\section{Noise amplification in Fourier dose deconvolution}

Dose correction by Fourier division recovers a dose map $D(\mathbf r)$ from a prescribed map $E(\mathbf r)$ of deposited energy. The problems below find how much an error in $E$ grows on the way to $D$.

\paragraph{Conventions.} The field is a square of side $L$ with periodic boundary conditions, and maps are expanded as
\begin{equation}
D(\mathbf r)=\sum_{\mathbf k} d_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r},\qquad \mathbf k=\frac{2\pi}{L}(m,n),
\label{eq:expansion}
\end{equation}
with integers $m,n$ and $k=|\mathbf k|$. The norm is the root mean square over the field, so Parseval's theorem reads $\|D\|^2=\sum_{\mathbf k}|d_{\mathbf k}|^2$. The energy map is the convolution $E=f*D$ of the periodically continued dose with the spread function
\begin{equation}
f(r)=\frac{1}{\pi(1+\eta)}\left[\frac{e^{-r^2/\alpha^2}}{\alpha^2}+\eta\,\frac{e^{-r^2/\beta^2}}{\beta^2}\right],
\qquad 0<\alpha<\beta,\quad \eta>0 .
\label{eq:psf}
\end{equation}
Here $\alpha$ is the forward-scattering range, $\beta$ the backscattering range, and $\eta$ the ratio of backscattered to forward-scattered energy. Energy is expressed in units in which a uniform dose $D$ gives $E=D$.

\subsection{The transfer function}

\paragraph{Problem 1.} Show that the convolution multiplies each coefficient $d_{\mathbf k}$ by a real number $F(k)$, and find it.

\paragraph{Solution.} Convolving $f$ with $e^{i\mathbf k\cdot\mathbf r}$ returns the same wave times
\begin{equation}
F(k)=\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^2r .
\end{equation}
Each Gaussian factorises into one-dimensional integrals. In the exponent,
\begin{equation}
\frac{x^2}{\alpha^2}+ik_xx=\left(\frac{x}{\alpha}+\frac{ik_x\alpha}{2}\right)^2+\frac{k_x^2\alpha^2}{4}.
\end{equation}
The integrand is entire and decays at both ends of the strip between the shifted line and the real axis. The contour can therefore be moved back to the real axis, which gives
\begin{equation}
\int_{-\infty}^{\infty}e^{-x^2/\alpha^2-ik_xx}\,dx=\sqrt{\pi}\,\alpha\,e^{-k_x^2\alpha^2/4}.
\end{equation}
The product of the $x$ and $y$ integrals is $\pi\alpha^2e^{-k^2\alpha^2/4}$. The second Gaussian follows with $\beta$ in place of $\alpha$, so
\begin{equation}
F(k)=\frac{e^{-k^2\alpha^2/4}+\eta\,e^{-k^2\beta^2/4}}{1+\eta},\qquad F(0)=1 .
\label{eq:F}
\end{equation}

\subsection{Monotonic decrease}

\paragraph{Problem 2.} Find the largest and smallest values of $F$ on the band $0\le k\le K$.

\paragraph{Solution.} Differentiating \eqref{eq:F} gives
\begin{equation}
F'(k)=-\frac{k}{2(1+\eta)}\left[\alpha^2e^{-k^2\alpha^2/4}+\eta\beta^2e^{-k^2\beta^2/4}\right].
\end{equation}
Both terms in the bracket are positive, so $F'(k)<0$ for $k>0$. Hence
\begin{equation}
0<F(K)\le F(k)\le F(0)=1\qquad(0\le k\le K).
\label{eq:range}
\end{equation}

\subsection{The condition number}

\paragraph{Problem 3.} Let dose and energy maps contain wave vectors with $k\le K$, where $KL/2\pi$ is a positive integer. Find the largest factor by which inversion can raise a relative error.

\paragraph{Solution.} The blur $A$ acts on the coefficients by $d_{\mathbf k}\mapsto F(k)d_{\mathbf k}$. It is invertible on the band, because $F(k)>0$. By Parseval's theorem and \eqref{eq:range},
\begin{equation}
\|A\|=1,\qquad \|A^{-1}\|=\frac{1}{F(K)} .
\end{equation}
An energy error $\delta E$ produces the dose error $\delta D=A^{-1}\delta E$. With $\|\delta D\|\le\|\delta E\|/F(K)$ and $\|E\|\le\|D\|$,
\begin{equation}
\frac{\|\delta D\|}{\|D\|}\le\kappa\,\frac{\|\delta E\|}{\|E\|},\qquad
\kappa=\|A\|\,\|A^{-1}\|=\frac{1}{F(K)} .
\label{eq:kappa}
\end{equation}
The bound is reached. Take a uniform dose, for which $\|E\|=\|D\|$, and an error $\delta E\propto\cos Kx$. This wave belongs to the band because $KL/2\pi$ is an integer, and inversion multiplies it by $1/F(K)$. The factor sought is therefore the condition number $\kappa$.

\subsection{The short-wave form}

\paragraph{Problem 4.} Separate the backscattering exponential from $\kappa$, and find the band edge beyond which dropping it changes $\kappa$ by a relative amount below $\varepsilon$, with $0<\varepsilon<\eta$.

\paragraph{Solution.} Taking $e^{-K^2\alpha^2/4}$ out of the numerator of \eqref{eq:F} gives
\begin{equation}
\kappa=\frac{\kappa_\infty}{1+\delta},\qquad
\kappa_\infty=(1+\eta)\,e^{K^2\alpha^2/4},\qquad
\delta=\eta\,e^{-K^2(\beta^2-\alpha^2)/4}.
\label{eq:split}
\end{equation}
Thus $\kappa_\infty$ exceeds $\kappa$ by the relative amount $\delta$. The requirement $\delta<\varepsilon$ becomes
\begin{equation}
K>K_\varepsilon=2\sqrt{\frac{\ln(\eta/\varepsilon)}{\beta^2-\alpha^2}} .
\label{eq:Keps}
\end{equation}
For fixed $\eta$ and a fixed ratio $\alpha/\beta<1$, $\delta$ tends to zero as $K\beta\to\infty$, and $\kappa/\kappa_\infty$ tends to one. Backscattering then leaves the factor $1+\eta$: the fine pattern is carried by the forward-scattered share $1/(1+\eta)$ of the energy. Forward scattering supplies the exponential.

\subsection{White noise}

\paragraph{Problem 5.} Suppose that every coefficient of $\delta E$ in the band has the same mean square $\sigma^2$. Find the root-mean-square gain $G$ from $\delta E$ to $\delta D$ for a large field, and a closed upper bound on it.

\paragraph{Solution.} Let the band hold $M$ wave vectors. The mean square of $\|\delta E\|$ is $M\sigma^2$, and that of $\|\delta D\|$ is $\sigma^2\sum_{\mathbf k}F(k)^{-2}$. Their ratio $G^2$ is the mean of $F^{-2}$ over the band. For $L\to\infty$ at fixed $K$ the wave vectors fill the disc uniformly. With $w=k^2/K^2$,
\begin{equation}
G^2=\frac{2}{K^2}\int_0^K\frac{k\,dk}{F(k)^2}=\int_0^1\frac{dw}{F(K\sqrt w)^2} .
\label{eq:G}
\end{equation}
Since $F(k)>e^{-k^2\alpha^2/4}/(1+\eta)$,
\begin{equation}
G^2<G_\infty^2=(1+\eta)^2\,\frac{2}{K^2}\int_0^K k\,e^{k^2\alpha^2/2}\,dk
=(1+\eta)^2\,\frac{e^{s}-1}{s},\qquad s=\frac{K^2\alpha^2}{2}.
\label{eq:Gbound}
\end{equation}
If $\beta\to\infty$ with $\alpha$, $\eta$ and $K$ fixed, the integrand of \eqref{eq:G} converges for every $w>0$ and stays below $(1+\eta)^2e^{s}$. By dominated convergence $G$ then tends to $G_\infty$. From \eqref{eq:range}, $F^{-2}\le\kappa^2$ throughout the band, so $G\le\kappa$: the condition number describes the worst error pattern, and $G$ describes the average over patterns.

\subsection{Application to a quartz mask}

\paragraph{Problem 6.} A quartz mask is exposed at 50 kV with doses set on a square grid of pitch $p=50$ nm. The model takes the assumed values $\alpha=30$ nm, $\beta=10$ $\mu$m and $\eta=0.6$. The side $L$ is an even multiple of $p$.

(a) Find the condition number and the white-noise gain for the disc $k\le K=\pi/p$.

(b) Find the condition number for the full square band of the grid, $|k_x|,|k_y|\le\pi/p$.

(c) Find the smallest pitch that keeps the condition number of the disc at or below 10.

\paragraph{Solution.} The beam voltage enters the model through $\alpha$, $\beta$ and $\eta$. The dose map is the band-limited interpolation of the grid values, with components at $k_x=\pm\pi/p$ or $k_y=\pm\pi/p$ taken as cosines in that coordinate. The wave $\cos Kx$ alternates in sign from one grid column to the next, so the worst pattern of Problem 3 can be written on the grid.

(a) The band edge is $K=0.0628$ nm$^{-1}$, and $K\alpha=1.88$. To see whether the short-wave form applies, set $\varepsilon$ to 1 percent in \eqref{eq:Keps}. The condition $K>K_\varepsilon$ is then a condition on the pitch,
\begin{equation}
p<\frac{\pi}{K_\varepsilon}=\frac{\pi}{2}\sqrt{\frac{\beta^2-\alpha^2}{\ln(\eta/\varepsilon)}}=7.76\ \mu\mathrm{m},
\end{equation}
which the grid meets. The two factors of $\kappa_\infty$ are $1+\eta=1.60$ from backscattering and $e^{K^2\alpha^2/4}=2.43$ from forward scattering. Equation \eqref{eq:kappa} gives
\begin{equation}
\kappa=\frac{1}{F(\pi/p)}=3.89 .
\end{equation}
In this model the forward-scattering factor is the larger of the two. The integral \eqref{eq:G} gives a white-noise gain $G=2.66$, and the closed form $G_\infty$ lies above it by less than 1 percent.

(b) $F$ depends on $k$ alone and decreases with it, so its smallest value on the square lies at the corners, where $k=\sqrt2\,\pi/p$. The corresponding pattern is the checkerboard $\cos Kx\,\cos Ky$. Hence
\begin{equation}
\kappa_{\mathrm{sq}}=\frac{1}{F(\sqrt2\,\pi/p)}=9.45,
\end{equation}
with the short-wave form $(1+\eta)e^{K^2\alpha^2/2}$. Passing from the disc to the square multiplies the short-wave condition number by a second factor $e^{K^2\alpha^2/4}$.

For a uniform energy map carrying an erroneous ripple whose amplitude is 1 percent of the mean, inversion returns these dose ripples:

\begin{center}
\begin{tabular}{lcc}
\hline
Ripple pattern & Amplification & Dose ripple (percent of mean) \\
\hline
$\cos Kx$ & 3.89 & 3.89 \\
$\cos Kx\,\cos Ky$ & 9.45 & 9.45 \\
\hline
\end{tabular}
\end{center}

Both dose ripples are smaller than the mean dose, so the corrected dose stays positive.

(c) Let $\kappa_0$ be the permitted value, with $\kappa_0>1+\eta$. Setting $\kappa_\infty=\kappa_0$ in \eqref{eq:split} and solving for $K=\pi/p$ yields
\begin{equation}
p_{\min}=\frac{\pi\alpha}{2\sqrt{\ln\left[\kappa_0/(1+\eta)\right]}}=34.8\ \mathrm{nm}.
\label{eq:pmin}
\end{equation}
This pitch also satisfies the condition found in (a), so the use of $\kappa_\infty$ for $\kappa$ is consistent. Since $1/F(\pi/p)$ grows as $p$ shrinks, every coarser grid meets the limit as well. By \eqref{eq:pmin}, at fixed $\eta$ and $\kappa_0$ the permitted pitch is proportional to the forward-scattering range $\alpha$.

The condition number of the square band lies above that of the disc, and the white-noise gain $G$ of the disc lies below both, with gaps that widen as the grid becomes finer. The three factors are plotted against the pitch $p$ for fixed $\alpha=30$ nm, $\beta=10$ $\mu$m and $\eta=0.6$. The disc reaches the limit $\kappa_0=10$ at $p_{\min}$, while the square band reaches it at a coarser pitch.

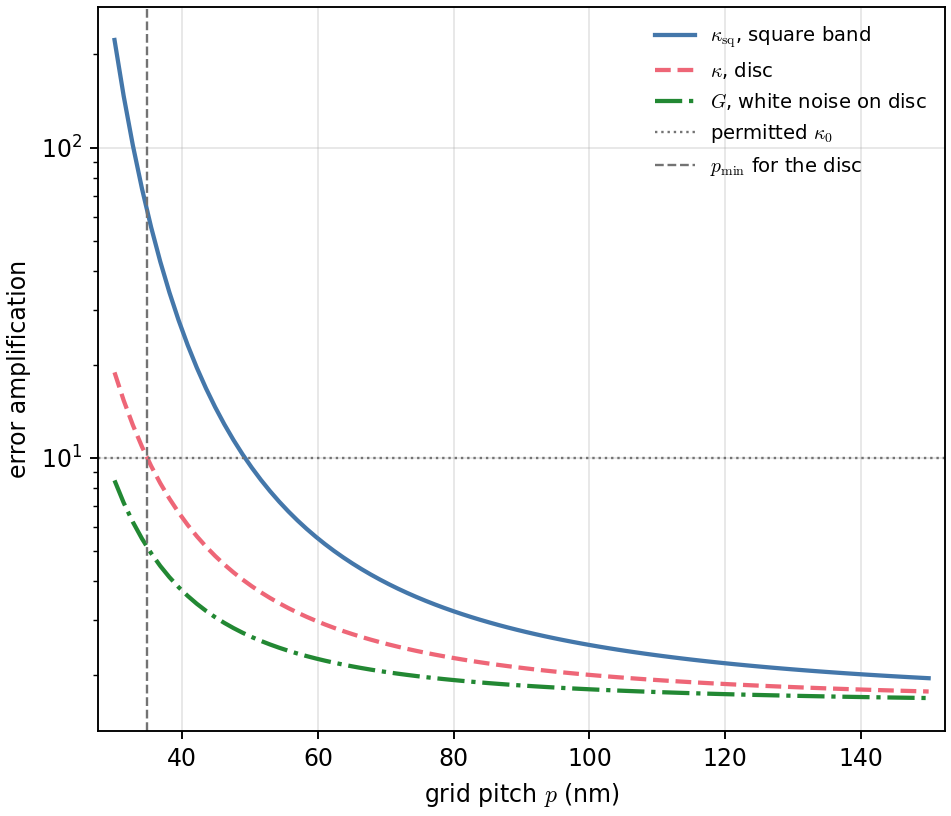

